Shape resonances of a small ellipsoid and their response to change

A flat metal island is buried in an oxide. How do its absorption lines respond when the island is flattened, when the oxide is made more polarizable, or when the electron density, the damping or the volume is altered? We derive the polarizability, predict each response from it, and then calculate.

Polarizability

Take a homogeneous ellipsoid with semi-axes a₁, a₂, a₃, volume V and local, isotropic relative permittivity ε. The host is unbounded, with a real, positive, frequency-independent relative permittivity ε_m. Both media are nonmagnetic. Units are SI, fields vary as exp(−iωt), and k = √ε_m ω/c. We work in the quasi-static limit: with a the largest semi-axis, both ka and √|ε| ωa/c are taken to be small compared with 1.

By the electrostatic theorem for ellipsoids, a uniform polarization P along axis j, in a medium ε_m, produces the uniform interior field −L_j P/(ε₀ε_m), where

L_j = (a₁a₂a₃/2) ∫₀^∞ du/[(u + a_j²)R(u)],  R² = (u + a₁²)(u + a₂²)(u + a₃²).

Since Σ 1/(u + a_j²) = 2R′/R, the sum of the three integrals is elementary and gives L₁ + L₂ + L₃ = 1.

The polarization in excess of the host's is P = ε₀(ε − ε_m)E, with E the interior field. For an applied field E₀ along axis j, the condition E = E₀ − L_j P/(ε₀ε_m) gives E = ε_m E₀/D_j, where D_j = ε_m + L_j(ε − ε_m). Defining α_j through the dipole moment VP = ε₀ε_m α_j E₀, we obtain

α_j = V(ε − ε_m)/[ε_m + L_j(ε − ε_m)].  (1)

The real part of the denominator vanishes at the shape resonance, Re ε = −ε_m(1 − L_j)/L_j.

The absorption cross section is the dissipated power ½ωε₀V|E|² Im ε divided by the intensity ½ε₀c√ε_m |E₀|². Because Im α_j = Vε_m Im ε/|D_j|², it equals C_j = k Im α_j. For random orientation each squared direction cosine averages to 1/3, so

C_abs = (k/3) Im(α₁ + α₂ + α₃).  (2)

For a spheroid put a₁ = a₂ = ra₃. Then L₁ = L₂ = (1 − L₃)/2, and the substitution u = a₃²t gives

L₃ = ½ ∫₀^∞ [r²/(t + r²)] (1 + t)^(−3/2) dt.  (3)

The integrand grows with r, so L₃ rises with r and L₁ falls. Integration gives

L₃ = [r²/(r² − 1)] [1 − arccos(1/r)/√(r² − 1)]  (oblate, r > 1),  (4)

L₃ = [(1 − e²)/e²] [(1/(2e)) ln((1 + e)/(1 − e)) − 1]  (prolate, e² = 1 − r²).  (5)

The lines of a model island

Let the metal have the Drude permittivity ε = ε_b − ω_p²/[ω(ω + iγ)], with constant background ε_b, damping rate γ, and ω_p² proportional to the electron density n. Define

G_j = L_j ε_b + (1 − L_j)ε_m.

Substitution in (1) gives

α_j/V = (ε_b − ε_m)/G_j + (ε_m ω_p²/G_j²)/(ω_j² − ω² − iγω),

and therefore

C_j = H_j γ²ω²/[(ω_j² − ω²)² + γ²ω²],

ω_j = ω_p √(L_j/G_j),  H_j = Vε_m^(3/2) ω_p²/(cγG_j²).  (6)

Each line peaks at ω_j with height H_j. Its half-height points are √(ω_j² + γ²/4) ± γ/2, so its full width is γ, and its area is πγH_j/2. The condition on Re ε is met at √(ω_j² − γ²), which tends to ω_j as γ/ω_j → 0.

To interpret (6), separate the free-electron polarization P_f by writing P = P_f + ε₀(ε_b − ε_m)E. The interior field becomes

E = (ε_m/G_j)E₀ − L_j P_f/(ε₀G_j).

The first term drives the electrons and the second pulls them back. Thus L_j sets the restoring field and G_j screens it.

We take an oblate island with r = 5 and assume a = 5 nm, ħω_p = 9 eV, ħγ = 0.1 eV, ε_b = 4 and ε_m = 2.25. All numbers below belong to this model.

Line | L_j | G_j | ħω_j (eV) | H_j (nm²)
in-plane, j = 1, 2 | 0.125 | 2.47 | 2.02 | 238
axial, j = 3 | 0.750 | 3.56 | 4.13 | 114

The largest value of the two quasi-static parameters at these lines is 0.20.

Predictions

Describe the response of y to a parameter x by the exponent S(y, x) = ∂ ln y/∂ ln x, with the other parameters fixed.

Flattening at fixed volume. A larger r lowers L₁ and raises L₃. The in-plane restoring field weakens and the axial one strengthens, so the lines should move apart. Since ε_b > ε_m here, G_j increases with L_j: the in-plane line should gain height and the axial line lose it. With σ_j = d ln L_j/d ln r, equation (6) gives

S(ω_j, r) = σ_j ε_m/(2G_j),  S(H_j, r) = −2σ_j(1 − ε_m/G_j).

Differentiating (4) gives r dL₃/dr = [r² − (r² + 2)L₃]/(r² − 1), and dL₁/dr is −½ times dL₃/dr. Hence σ₁ = −0.791 and σ₃ = 0.263. The frequency exponents are −0.361 and 0.0830, so the in-plane line has the larger relative shift.

A more polarizable oxide. Raising ε_m increases the screening, so both lines should move down. The size is set by the host's share of the screening, w_j = (1 − L_j)ε_m/G_j:

S(ω_j, ε_m) = −w_j/2,  S(H_j, ε_m) = 3/2 − 2w_j.

Here w₁ = 0.798 and w₃ = 0.158, so the in-plane line again shifts more. Two effects compete in the height. The squared driving factor (ε_m/G_j)² grows with exponent 2 − 2w_j, while the incident intensity at fixed E₀ grows with exponent 1/2. The height falls if w_j > 3/4. The in-plane line should therefore become lower while the axial line becomes taller.

More electrons. The density enters (6) through ω_p², leaving L_j and G_j unchanged. Both lines should move up and grow, with S(ω_j, n) = 1/2 and S(H_j, n) = 1.

More damping. The rate γ is absent from ω_j, so the peaks stay in place. The width grows as γ and the height falls as 1/γ, which preserves the area.

A larger island of the same shape. The factors L_j depend on ratios of the axes. Within the quasi-static limit and at fixed γ, the peaks stay in place and the heights grow as V.

Calculation

Multiply one parameter at a time by f = 1.1. The prediction treats each exponent as constant, so that y is multiplied by f^S. The calculation evaluates (4) and (6) afresh.

Raised parameter, line | Shift predicted (meV) | Shift calculated (meV) | Height change predicted (%) | Height change calculated (%)
r, in-plane | -68.3 | -69.2 | 1.34 | 1.31
r, axial | 32.8 | 31.4 | -1.83 | -1.77
ε_m, in-plane | -75.5 | -76.2 | -0.91 | -1.05
ε_m, axial | -30.9 | -32.2 | 11.96 | 11.82

Every sign is as predicted, and each predicted shift is within a tenth of the calculated one.

For n, γ and V the exponents are constants, so prediction and calculation coincide. Raising n by the factor f moves the in-plane line up by 98.8 meV and the axial line by 201.6 meV, and raises both heights by 10%. The same factor in γ lowers both heights by 9.1%, and in V it raises them by 10%.

Finally, make a large change: reshape the island into a needle of equal volume with r = 1/5. Equation (3) implies L₃ < 1/3 < L₁, so the axial line becomes the lower one. Equation (5) gives L₃ = 0.0558, below the flat island's L₁, so the lowest line should move down. Its weight in (2) drops from 2/3 to 1/3, while its G_j changes from 2.47 to 2.35, so the orientation-averaged peak should roughly halve. Equations (2) and (6) confirm both predictions: the lowest resonance moves from 2.02 to 1.39 eV, and C_abs at that resonance falls from 159 to 87.8 nm².

The resonance energies ħω_j from (3) and (6) are plotted against r, from needles to flat islands, with ħω_p = 9 eV, ε_b = 4 and ε_m = 2.25 held fixed. As r grows the axial line rises and the in-plane line falls. They cross at the sphere, r = 1, where every L_j is 1/3 and ħω_j = 3.09 eV, so either stretching or flattening a sphere moves its lowest resonance down.

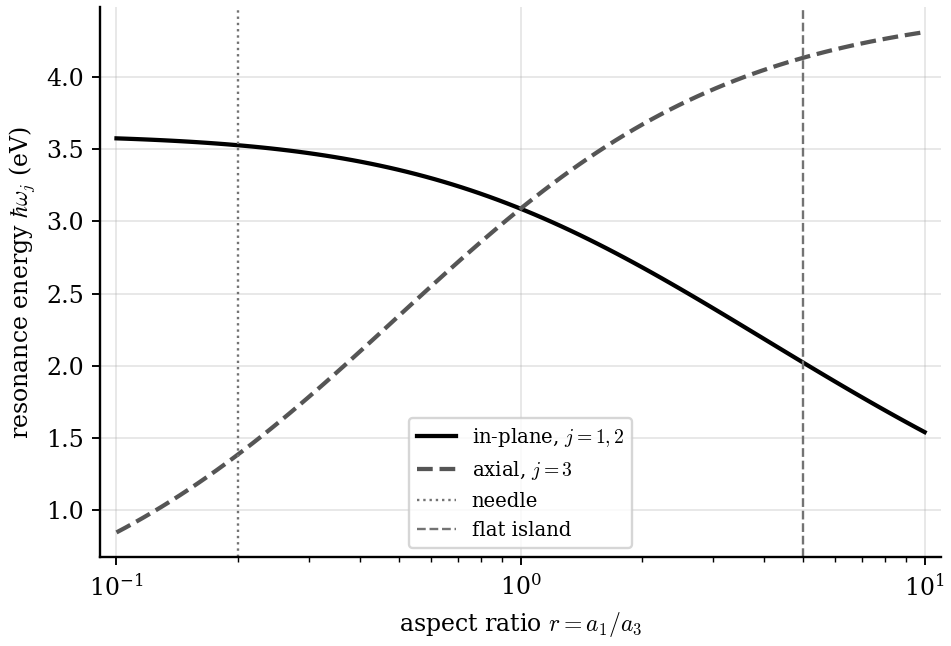

